**Thermal resistance of a spherical source smaller than the mean free path**

**Result**

A black sphere of radius a sits in an infinite gray phonon medium with heat capacity per volume C, phonon speed v, mean free path Λ and conductivity k = CvΛ/3. Let ΔT be the sphere's temperature minus that of the distant medium, and Q the steady heat flow leaving the sphere. In the two-cone closure defined below, R = ΔT/Q is

R = 1/(4πka) + Λ/(3πka²) = (a + ℓ)/(4πka²), with ℓ = 4Λ/3.

The first term is Fourier's resistance, the second the ballistic one. At fixed k and Λ, R grows as 1/a² when a ≪ ℓ.

Two spheres determine both parameters. With y = a²R and d = a₂ − a₁,

ℓ = (a₂y₁ − a₁y₂)/(y₂ − y₁), Λ = 3ℓ/4, k = d/[4π(y₂ − y₁)].

**Problem**

Absorbing defects in diamond are modelled as black spheres in a gray medium. The following readings were made for this exercise and rounded as data are. Radii are taken as exact; each resistance has an independent relative standard error u = 2 %, rounding included.

| Sphere | Radius (nm) | R (K/W) |
|---|---|---|
| 1 | 50 | 22300 |
| 2 | 2000 | 32.9 |
| 3 | 500 | 294 |

Sphere 1 is the defect 100 nm across. Infer k and Λ from spheres 1 and 2, with their errors, and test the model on sphere 3.

**Answer**

- k = 2050 ± 77 W/(m K)
- Λ = 1040 ± 53 nm
- Cv = 3k/Λ = 5.92 × 10⁹ W/(m² K), with a relative error of 2.1 %

These are parameters of the model. Fourier's term supplies 3.5 % of the fitted resistance of sphere 1.

**Proof of the resistance**

Let θ(r, μ) be the temperature, relative to the distant medium, of phonons moving at direction cosine μ to the outward radius. For small ΔT, constant C and isotropic, energy-conserving scattering, the steady transport equation is

μ ∂θ/∂r + [(1 − μ²)/r] ∂θ/∂μ = (θ̄ − θ)/Λ,

where θ̄ is the mean of θ over directions. Define J = ∫θ dμ, F = ∫μθ dμ and P = ∫μ²θ dμ, each from −1 to 1. The heat flux is q = CvF/2. Integrating the equation over μ makes r²F constant. Multiplying it by μ and integrating, by parts in the second term, gives

dP/dr + (3P − J)/r = −F/Λ.

The closure takes θ = θ₁(r) inside the cone of directions coming from the sphere, μ > m, and θ = θ₂(r) outside it, with m = √(1 − a²/r²). Put D = θ₁ − θ₂. Then

F = D(1 − m²)/2 = Da²/(2r²),

so D is constant and Q = 4πr²q = πa²CvD. Further,

P = 2θ₂/3 + D(1 − m³)/3 and 3P − J = Dm(1 − m²) = Dma²/r².

Since m dm/dr = a²/r³, the D part of dP/dr is −Dma²/r³, which cancels (3P − J)/r. What remains is

dθ₂/dr = −3Da²/(4Λr²).

With θ₂ = 0 at infinity, θ₂(a) = 3Da/(4Λ). A black surface emits at its own temperature, so θ₁(a) = ΔT and ΔT = D[1 + 3a/(4Λ)]. Dividing by Q and inserting Cv = 3k/Λ gives the stated R.

Each term also follows without the closure. Fourier's law gives ΔT = Q/(4πka). Without scattering, the net emission is Q = 4πa²(Cv/4)ΔT, which gives Λ/(3πka²). Their sum at intermediate a/Λ rests on the closure.

**Proof of the inversion and its errors**

The law reads y = (a + ℓ)/(4πk), a straight line in a. Its slope gives k, and its intercept divided by its slope gives ℓ.

Let e₁ and e₂ be the relative errors of R₁ and R₂; they are also those of y₁ and y₂. To first order,

δk/k = [(a₁ + ℓ)e₁ − (a₂ + ℓ)e₂]/d,

δΛ/Λ = G(e₁ − e₂), with G = (a₁ + ℓ)(a₂ + ℓ)/(ℓd).

The second line follows because ℓ depends on the ratio y₁/y₂ = (a₁ + ℓ)/(a₂ + ℓ), whose logarithm has derivative d/[(a₁ + ℓ)(a₂ + ℓ)] with respect to ℓ. For independent errors,

σ(k)/k = u√[(a₁ + ℓ)² + (a₂ + ℓ)²]/d and σ(Λ)/Λ = √2 Gu.

Here G = 1.80. A calibration error common to both resistances has e₁ = e₂ and cancels from Λ; it changes k by −e₁ in relative terms.

The errors of k and Λ are correlated. Subtracting them before squaring gives

σ(Cv)/(Cv) = u√[a₂²(a₁ + ℓ)² + a₁²(a₂ + ℓ)²]/(ℓd).

For these data Cv has a smaller relative error than either k or Λ.

**Test on sphere 3**

Linearity gives y₃ = w₁y₁ + w₂y₂, with w₂ = (a₃ − a₁)/d and w₁ = 1 − w₂. The predicted resistance is

R₃ = y₃/a₃² = 293 ± 4.2 K/W,

where the error is u√[(w₁y₁)² + (w₂y₂)²]/a₃². The reading differs from the prediction by 0.98 K/W. The standard error of that difference, including the reading's own error, is 7.2 K/W. The third reading therefore agrees with the model within one standard error.

Thermal resistance R is plotted against the sphere's radius a, with k = 2050 W/(m K) and Λ = 1040 nm held at the values inferred from spheres 1 and 2. The full R follows the ballistic term for small spheres and Fourier's term for large ones; the two terms are equal at a = ℓ = 1380 nm.

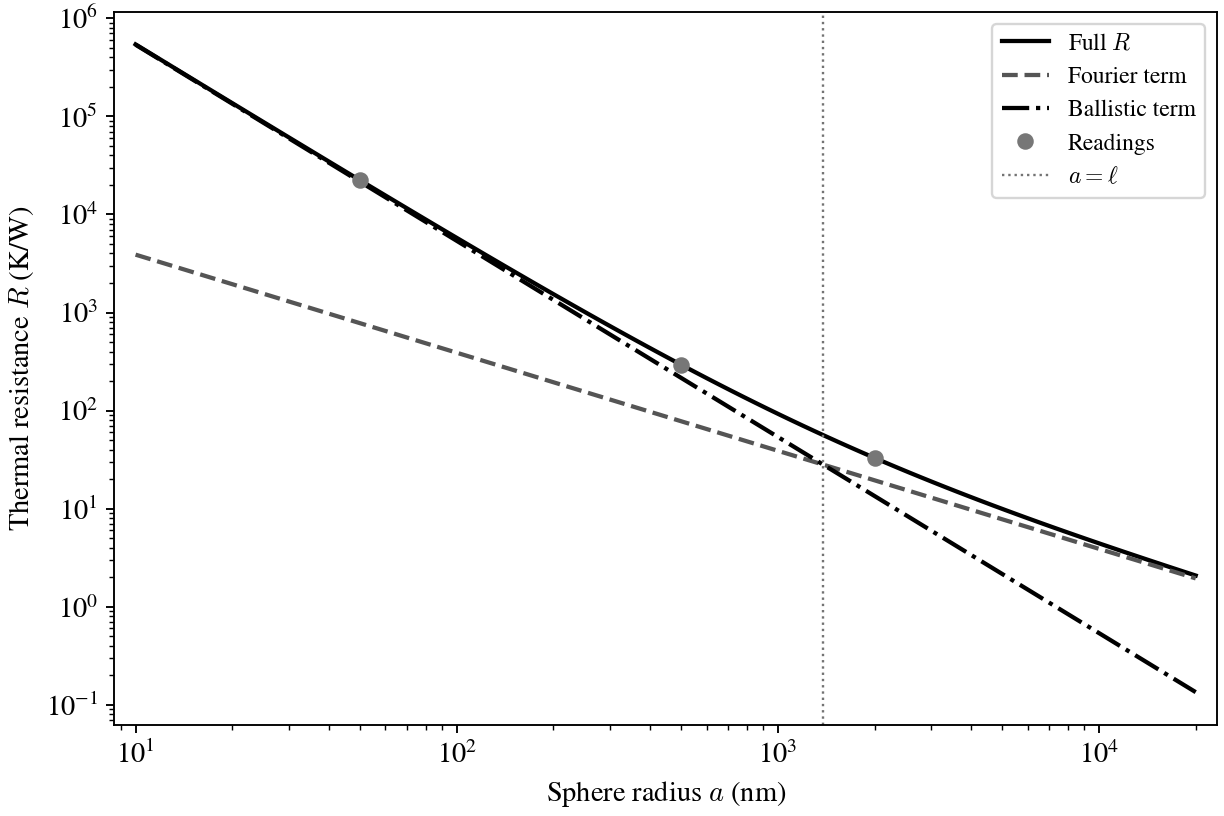

